\section*{Placement roughness below the wiggling threshold}

\subsection*{Question}

Long amorphous carbon lines carry a silicon nitride cap with compressive deposition stress. Each line has width $w=16\pm0.3$ nm, carbon height $t_c=100$ nm and cap thickness $t_n=20$ nm. The centreline power spectral density is $S_0$ in the etch template and $S$ in the etched line. The ratios $R=S/S_0$ below are made up for this exercise and rounded as data are. Each has an independent relative standard uncertainty $r=4\,\%$.

\begin{center}
\begin{tabular}{lccc}
Reading & 1 & 2 & 3\\
Wavelength $\lambda$ (nm) & 400 & 800 & 550\\
$R$ & 3.9 & 3.5 & 6.5
\end{tabular}
\end{center}

Model: the line is a beam of lateral bending stiffness $B$ on a lateral foundation of stiffness $K$ per unit length. It carries a uniform axial force $P$, positive in compression and below the wiggling threshold $P_c$. Slopes are small, and cap and carbon share one lateral displacement. The template centreline $\eta_0(x)$ is free of bending moment and foundation force. The assumed Young's moduli are $E_c=50$ GPa for carbon and $E_n=200$ GPa for nitride; the carbon is assumed free of axial stress. Moduli, heights and wavelengths are taken as free of error.

\begin{enumerate}
\item[(a)] Derive the amplification of a sinusoidal centreline error and its maximum. [6]
\item[(b)] From readings 1 and 2, infer $P/P_c$ and the critical wavelength. [6]
\item[(c)] Infer $P$, $K$ and the compressive cap stress $\sigma$. [4]
\item[(d)] Derive the standard uncertainties of these results. [6]
\item[(e)] Test the model with reading 3. [3]
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Amplification [6].}
Let $\eta_0=a_0\cos qx$ and $\eta=a\cos qx$, with $q=2\pi/\lambda$. Bending and foundation store energy through $\eta-\eta_0$, while the compressive force does work through the change in squared slope. To second order in the amplitudes, the mean energy change per unit length is
\begin{equation}
U=\frac14\left[(Bq^4+K)(a-a_0)^2-Pq^2(a^2-a_0^2)\right].
\end{equation}
Setting $\partial U/\partial a=0$ gives $(Bq^4+K)(a-a_0)=Pq^2a$, hence
\begin{equation}
A(q)=\frac{a}{a_0}=\frac{Bq^4+K}{Bq^4+K-Pq^2}.
\label{eq:A}
\end{equation}
[3 marks] Equivalently,
\begin{equation}
1-\frac1A=\frac{P}{Bq^2+K/q^2}.
\label{eq:inverse}
\end{equation}
By the inequality of arithmetic and geometric means, the denominator is at least $2\sqrt{BK}$, with equality at $q_c=(K/B)^{1/4}$. The equilibrium is therefore stable at every $q$ if $P<P_c=2\sqrt{BK}$, and the largest amplification is
\begin{equation}
A(q_c)=\frac{1}{1-P/P_c}.
\end{equation}
[3 marks]

\paragraph{(b) Inversion [6].}
Spectral density is quadratic in amplitude, so $R=A^2$. Below threshold $A>1$, which selects $A=+\sqrt R$. Define
\begin{equation}
Y=\frac{A}{A-1}=\frac{B}{P}q^2+\frac{K}{P}\frac1{q^2}.
\label{eq:Y}
\end{equation}
The second equality is the reciprocal of (\ref{eq:inverse}). The readings give $A_1=1.97$, $A_2=1.87$, $Y_1=2.03$ and $Y_2=2.15$. [2 marks]

Let $Q=2\pi/\lambda_2$. Since $\lambda_2=2\lambda_1$, the wavenumbers are $q_1=2Q$ and $q_2=Q$, and (\ref{eq:Y}) becomes two linear equations for $B/P$ and $K/P$. With $u=4Y_1-Y_2$ and $v=4Y_2-Y_1$, their solution is
\begin{equation}
\frac BP=\frac{u}{15Q^2},\qquad \frac KP=\frac{4Q^2v}{15}.
\label{eq:solution}
\end{equation}
[2 marks] Thus
\begin{equation}
\rho=\frac{P}{P_c}=\frac{1}{2\sqrt{(B/P)(K/P)}}=\frac{15}{4\sqrt{uv}},
\end{equation}
\begin{equation}
\lambda_c=2\pi\left(\frac BK\right)^{1/4}=\frac{\lambda_2}{\sqrt2}\left(\frac uv\right)^{1/4}.
\end{equation}
The values are $\rho=0.600$ and $\lambda_c=552$ nm. The largest amplitude amplification is $A(q_c)=2.50$. [2 marks]

\paragraph{(c) Absolute scale [4].}
Multiplying $B$, $K$ and $P$ by one common factor leaves (\ref{eq:A}) unchanged. The spectra therefore fix ratios alone, and $B$ must come from the cross-section. Integrating $Ez^2$ over it, with $z$ measured laterally from the midplane, gives
\begin{equation}
B=\frac{(E_ct_c+E_nt_n)w^3}{12}.
\end{equation}
This is $3.07$ nN\,$\mu$m$^2$. [1 mark] From (\ref{eq:solution}),
\begin{equation}
P=\frac{15Q^2B}{u},\qquad K=\frac{4Q^4Bv}{u},\qquad \sigma=\frac{P}{wt_n}.
\end{equation}
The last relation holds because the cap alone carries axial stress. The results are $P=477$ nN, $K=51.6$ MPa and $\sigma=1.49$ GPa. They rest on the assumed moduli and are results of the model. [3 marks]

\paragraph{(d) Uncertainties [6].}
All errors are carried to first order. From $A=\sqrt R$ follows $\delta A=A\,\delta R/(2R)$, and from (\ref{eq:Y}) follows $\delta Y=-\delta A/(A-1)^2$. The standard uncertainty of $Y_i$ is therefore
\begin{equation}
s_i=\frac{A_i\,r}{2(A_i-1)^2},
\end{equation}
which gives $s_1=0.0416$ and $s_2=0.0493$. [2 marks]

Both $u$ and $v$ contain both readings, so their errors are correlated. Differentiating with respect to the independent $Y_1$ and $Y_2$ takes this into account:
\begin{equation}
\left(\frac{\Delta\rho}{\rho}\right)^2=\frac14\left[\left(\frac4u-\frac1v\right)^2s_1^2+\left(\frac4v-\frac1u\right)^2s_2^2\right].
\end{equation}
For $K/B=4Q^4v/u$ the relative uncertainty $g$ obeys
\begin{equation}
g^2=\left(\frac4u+\frac1v\right)^2s_1^2+\left(\frac4v+\frac1u\right)^2s_2^2,
\end{equation}
and $\lambda_c\propto(K/B)^{-1/4}$ gives $\Delta\lambda_c/\lambda_c=g/4$. [2 marks]

The width enters as $P\propto w^3$, $K\propto w^3$ and $\sigma\propto w^2$. With $p^2=(16s_1^2+s_2^2)/u^2$ from the readings,
\begin{equation}
\left(\frac{\Delta P}{P}\right)^2=p^2+\left(\frac{3\Delta w}{w}\right)^2,
\end{equation}
\begin{equation}
\left(\frac{\Delta K}{K}\right)^2=g^2+\left(\frac{3\Delta w}{w}\right)^2,
\end{equation}
\begin{equation}
\left(\frac{\Delta\sigma}{\sigma}\right)^2=p^2+\left(\frac{2\Delta w}{w}\right)^2.
\end{equation}
Finally, $\Delta A(q_c)=A(q_c)^2\,\Delta\rho$.

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard uncertainty\\
$P/P_c$ & 0.600 & 0.009\\
$A(q_c)$ & 2.50 & 0.06\\
$\lambda_c$ (nm) & 552.0 & 7.1\\
$P$ (nN) & 477.3 & 30.2\\
$K$ (MPa) & 51.6 & 3.9\\
$\sigma$ (GPa) & 1.49 & 0.07
\end{tabular}
\end{center}

For the cap stress, the width term $2\Delta w/w$ exceeds the spectral term $p$. The ratio $P/P_c$ contains no width error, because $B$ cancels from it. [2 marks]

\paragraph{(e) Test with the third reading [3].}
Put $t=(\lambda_2/\lambda_3)^2$. Equations (\ref{eq:Y}) and (\ref{eq:solution}) predict
\begin{equation}
Y_3=\frac{4}{15}\left(t-\frac1t\right)Y_1+\frac1{15}\left(\frac{16}{t}-t\right)Y_2,
\end{equation}
\begin{equation}
R_3^{\mathrm{pred}}=\left(\frac{Y_3}{Y_3-1}\right)^2.
\end{equation}
Call the coefficients of $Y_1$ and $Y_2$ in the first line $c_1$ and $c_2$. Then
\begin{equation}
\Delta R_3^{\mathrm{pred}}=\frac{2Y_3}{(Y_3-1)^3}\sqrt{c_1^2s_1^2+c_2^2s_2^2}.
\end{equation}
The prediction is $6.24\pm0.29$, against the reading $6.5\pm0.26$. [2 marks]

Reading 3 is independent of the other two, so the standard uncertainty of the difference is the root of the summed squares, $0.39$. The difference, $0.26$, is smaller than this. The third reading is consistent with the model at the level of one standard uncertainty. [1 mark]

The spectral ratio $R=S/S_0$ is plotted against wavelength, with the model curve held at the inferred $P/P_c=0.600$ and $\lambda_c=552$ nm. The curve passes through readings 1 and 2 by construction and peaks at $\lambda_c$. Reading 3 lies close to this peak, slightly above the curve.

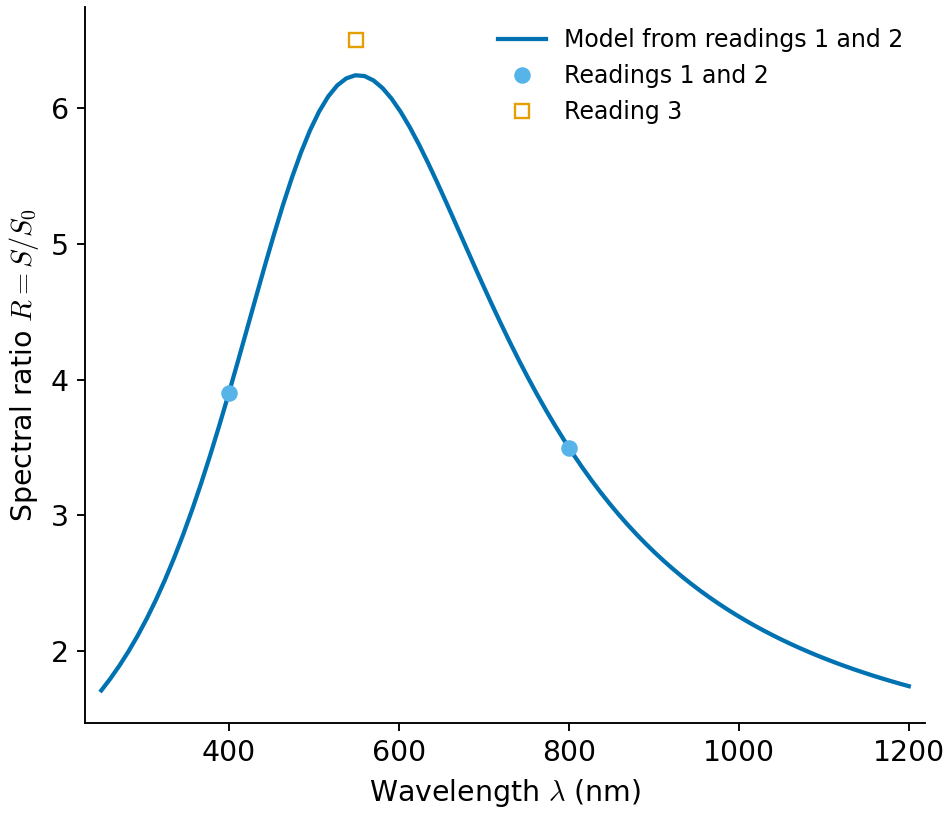

